**Phase-separation temperature of a quaternary alloy with mixing on both sublattices**

**Premises and conventions**

The alloy A(x)B(1−x)C(y)D(1−y) has the zinc-blende structure. Atoms A and B share the cation sublattice, atoms C and D the anion sublattice, and 0 < x < 1, 0 < y < 1. Molar quantities refer to one mole of formula units, which contains one mole of cation sites and one mole of anion sites. The derivation uses five premises.

1. The free energy apart from the configurational entropy is a sum over nearest-neighbour cation–anion bonds. A bond i–j contributes g_ij, whatever surrounds it.
2. Each sublattice is occupied at random, independently of the other.
3. All phases have the same structure, fill both sublattices completely and are free of stress. Interfaces between them carry no energy.
4. Temperature and pressure are fixed, and matter is conserved when the alloy splits.
5. The exchange energy D₀, defined below, is nonzero and independent of temperature.

**The molar free energy**

Each cation has four anion neighbours, so a mole of formula units contains 4N_A bonds. In the pure compound AC all of them are A–C bonds, and its molar free energy is μ_AC = 4N_A g_AC. The same relation holds for AD, BC and BD.

In the random alloy a cation site holds A with probability x, and a neighbouring anion site holds C with probability y. By independence, a fraction xy of the bonds is A–C. The other fractions follow in the same way, and the bond part of the free energy is

G_b = xy μ_AC + x(1−y) μ_AD + (1−x)y μ_BC + (1−x)(1−y) μ_BD.

For the entropy, take N sites on each sublattice. The number of arrangements is

W = N!/[(xN)! ((1−x)N)!] · N!/[(yN)! ((1−y)N)!].

Stirling's formula, ln n! = n ln n − n to leading order for large n, turns the first factor into −N[x ln x + (1−x) ln(1−x)] and the second into the same expression in y. With N = N_A and S = k_B ln W, the term −TS is added to G_b:

G = G_b + RT[x ln x + (1−x) ln(1−x) + y ln y + (1−y) ln(1−y)].  (1)

Collecting powers of x and y in G_b gives

G_b = μ_BD + x(μ_AD − μ_BD) + y(μ_BC − μ_BD) + xy D₀,  (2)

D₀ = μ_AC + μ_BD − μ_AD − μ_BC.  (3)

D₀ is the molar free energy of the exchange reaction AD + BC → AC + BD between the pure compounds. If D₀ < 0, the pair AC + BD is favoured; if D₀ > 0, the pair AD + BC is favoured.

At fixed y, G_b is linear in x, and at fixed x it is linear in y. Mixing on either sublattice alone is therefore ideal. The product xy D₀ is the one term that couples the two compositions.

**Small composition fluctuations and the spinodal**

Let one half of the alloy move to the composition (x + εa, y + εb) and the other half to (x − εa, y − εb). The mean composition is unchanged. In a Taylor expansion the odd orders cancel, and the free energy changes by

δG = ½ε²[G_xx a² + 2G_xy ab + G_yy b²] + O(ε⁴).  (4)

Subscripts denote partial derivatives. The first derivative of x ln x + (1−x) ln(1−x) is ln[x/(1−x)], and the second is 1/x + 1/(1−x) = 1/[x(1−x)]. Equations (1) and (2) then give

G_xx = RT/[x(1−x)],  G_yy = RT/[y(1−y)],  G_xy = D₀.  (5)

Both diagonal elements are positive. The quadratic form in (4) is therefore positive for every direction (a, b) ≠ (0, 0) exactly when its determinant is positive:

G_xx G_yy − G_xy² = (RT)²/[x(1−x)y(1−y)] − D₀² > 0.  (6)

If the determinant is negative, some direction gives δG < 0 and the homogeneous alloy is unstable against a small fluctuation. The boundary between the two cases is the spinodal:

x(1−x) y(1−y) D₀² = (RT)².  (7)

Solved for temperature, it reads

T_s(x, y) = (|D₀|/R) √[x(1−x) y(1−y)].  (8)

T_s tends to zero when any one of the four constituents is removed, because one factor under the root then vanishes. This agrees with ideal mixing in the ternary limits.

**The maximum temperature**

Since x(1−x) = 1/4 − (x − 1/2)², this factor has the maximum 1/4, reached at x = 1/2. The same holds for y. The product in (8) therefore has the maximum 1/16, reached at x = y = 1/2, and

T_c = |D₀|/(4R).  (9)

It remains to show that T_c also limits splits of finite size. For T > T_c,

(RT)² > D₀²/16 ≥ x(1−x)y(1−y)D₀²

at every composition. By (6) the matrix of second derivatives is positive definite throughout the open square 0 < x, y < 1, so G is convex there. G is continuous up to the edges, so it is convex on the closed square. Let the alloy split into phases with mole fractions w_i and compositions (x_i, y_i), whose averages are x and y. Jensen's inequality for convex functions gives

Σ w_i G(x_i, y_i) ≥ G(x, y).

No split lowers the free energy. Below T_c, the alloy at x = y = 1/2 is unstable by (6). Hence T_c is the highest temperature below which phase separation can occur in this model.

**What the equimolar alloy becomes**

Take D₀ < 0. The opposite sign is covered by exchanging the names C and D, which replaces y by 1−y and reverses the sign of D₀. Introduce centred compositions u = 2x − 1 and v = 2y − 1, and define

s(u) = ½(1+u) ln[½(1+u)] + ½(1−u) ln[½(1−u)],  s′(u) = artanh u.

Because xy = (1 + u + v + uv)/4, the free energy is a linear function of u and v plus

F(u, v) = −|D₀|uv/4 + RT[s(u) + s(v)].  (10)

The linear function has the same average before and after any split, by conservation of matter. F alone decides the outcome. Using uv = ½(u² + v²) − ½(u − v)²,

F(u, v) = g(u) + g(v) + |D₀|(u − v)²/8,  g(u) = −|D₀|u²/8 + RT s(u).  (11)

With |D₀| = 4RT_c, the derivative is

g′(u) = RT[artanh u − (T_c/T)u].  (12)

For T < T_c the bracket is zero at u = 0. Its slope, 1/(1−u²) − T_c/T, is negative at u = 0 and increases with u for u > 0, becoming positive before u = 1. The bracket therefore first falls below zero, then rises without bound, and has one positive zero u₀:

u₀ = tanh(T_c u₀/T).  (13)

The even function g has its minima at ±u₀. The last term of F is zero when u = v and positive otherwise, so the lowest points of F are (u₀, u₀) and (−u₀, −u₀). The equimolar alloy, u = v = 0, can reach this lowest value by splitting into equal amounts of the two phases

x = y = (1 + u₀)/2  and  x = y = (1 − u₀)/2.  (14)

The first is rich in A and C, the second in B and D. With s(0) = −ln 2, the free energy change is

ΔG = 2RT[s(u₀) + ln 2 − T_c u₀²/(2T)].  (15)

**A test for other compositions**

Below T_c, a composition outside the spinodal resists small fluctuations, but a finite split needs a separate test. Let (p, r) be the centred composition of the alloy, and let D(u, v) be the height of G above its tangent plane at (p, r). The tangent plane is linear, so a split changes the free energy by Σ w_i D(u_i, v_i). If D ≥ 0 everywhere, no split can lower the free energy.

Subtracting the tangent plane from uv leaves (u − p)(v − r). Therefore

D = D₀(u − p)(v − r)/4 + RT[B(u, p) + B(v, r)],  (16)

B(u, p) = s(u) − s(p) − (u − p) artanh p.

A lower bound on B is needed. Define c(p) = (artanh p)/p for p ≠ 0, with c(0) = 1, and consider

k(u) = B(u, p) − ½c(p)(u − p)².

Since c(p)p = artanh p, its derivative is k′(u) = artanh u − c(p)u. This is odd in u, so k is even. For p ≠ 0, c(p) exceeds 1, and the argument below (12) places the minima of k at u = ±p. For p = 0, k′ has the sign of u, and the minimum lies at u = 0. In both cases the minimum value is k(p) = 0, so

B(u, p) ≥ ½c(p)(u − p)².  (17)

Insert (17) and the corresponding bound for v into (16). With |D₀|/4 = RT_c and the inequality ½(m² + n²) ≥ mn,

D ≥ R|u − p||v − r| {T√[c(p)c(r)] − T_c}.

A sufficient condition for the homogeneous alloy to resist every split is therefore

c(p) c(r) ≥ (T_c/T)².  (18)

The series c(p) = 1 + p²/3 + p⁴/5 + … shows that c is at least 1 and increases with |p|.

**Numerical illustration: a GaInPSb model layer on GaAs**

Set A = Ga, B = In, C = P and D = Sb. The layer is a model system with an assumed exchange energy D₀ = −30 kJ/mol, which favours GaP + InSb over GaSb + InP. Equation (9) gives

T_c = |D₀|/(4R) = 902 K.

The growth temperature is 850 K, below T_c. The equimolar layer is therefore unstable. Equation (13) gives u₀ = 0.406, and by (14) the two phases have x = y = 0.703 and x = y = 0.297. The split lowers the free energy by 37 J/mol.

The substrate enters through the choice of composition. Let the stress-free lattice parameter of the model layer be linear, a(x, y) = a_BD − αx − γy, with the assumed values a_BD = 6.5 Å, α = 0.4 Å and γ = 0.6 Å. The substrate has the assumed lattice parameter a_sub = 5.7 Å. The equimolar layer, at 6.0 Å, is not matched to it. Matching requires

αx + γy = a_BD − a_sub.

The matched composition with x = y is x = y = (a_BD − a_sub)/(α + γ) = 0.80. Its spinodal temperature from (8) is 577 K, below the growth temperature.

Finite splits are tested with (18). Along the matching line y falls as x rises, so every matched composition has x or y at least equal to 0.80. At least one of its centred compositions is then no smaller than w = 0.60. Since c increases with its argument and is at least 1, the product in (18) is at least c(w) = 1.155. The required value is (T_c/T)² = 1.126, which is smaller.

The composition x = y is varied in the plot, which shows the spinodal (8) and the coexistence curve given by (13) and (14), with D₀ fixed at −30 kJ/mol. The two curves meet at T_c for the equimolar alloy; between them at other compositions, the alloy resists small fluctuations but can lower its free energy by a finite split. At the growth temperature of 850 K the equimolar composition lies below both curves, while the matched composition x = y = 0.80 lies above both.

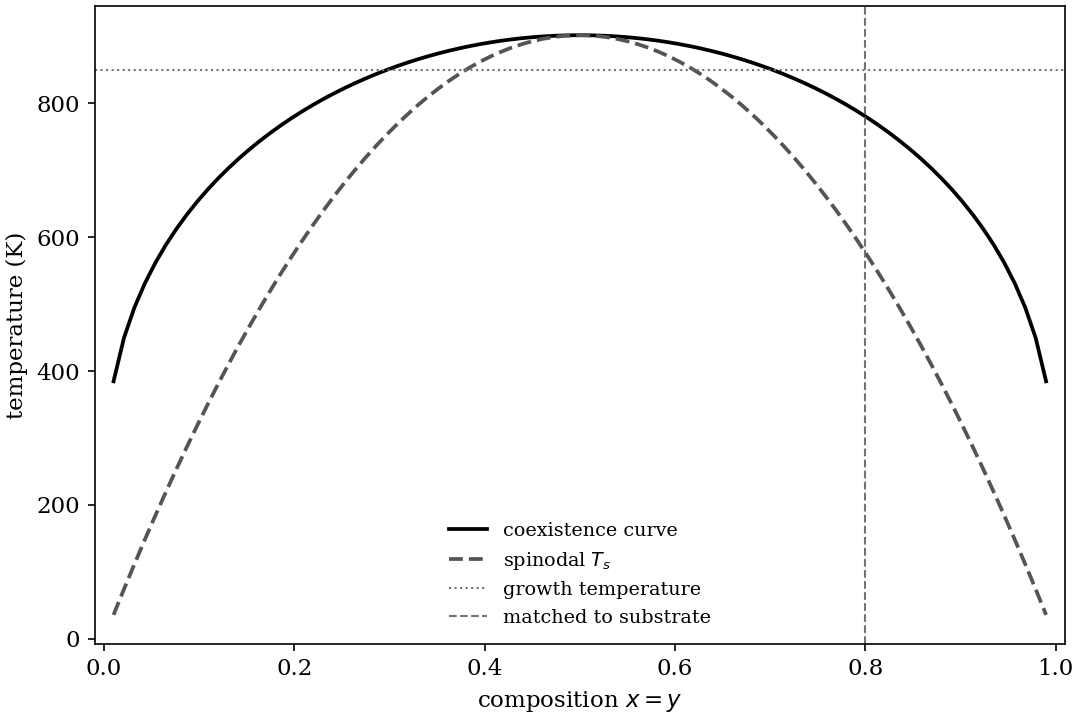

At 850 K the model thus separates at the equimolar composition, while every quaternary composition matched to the substrate remains a single phase. These results belong to the model with its assumed exchange energy and lattice parameters.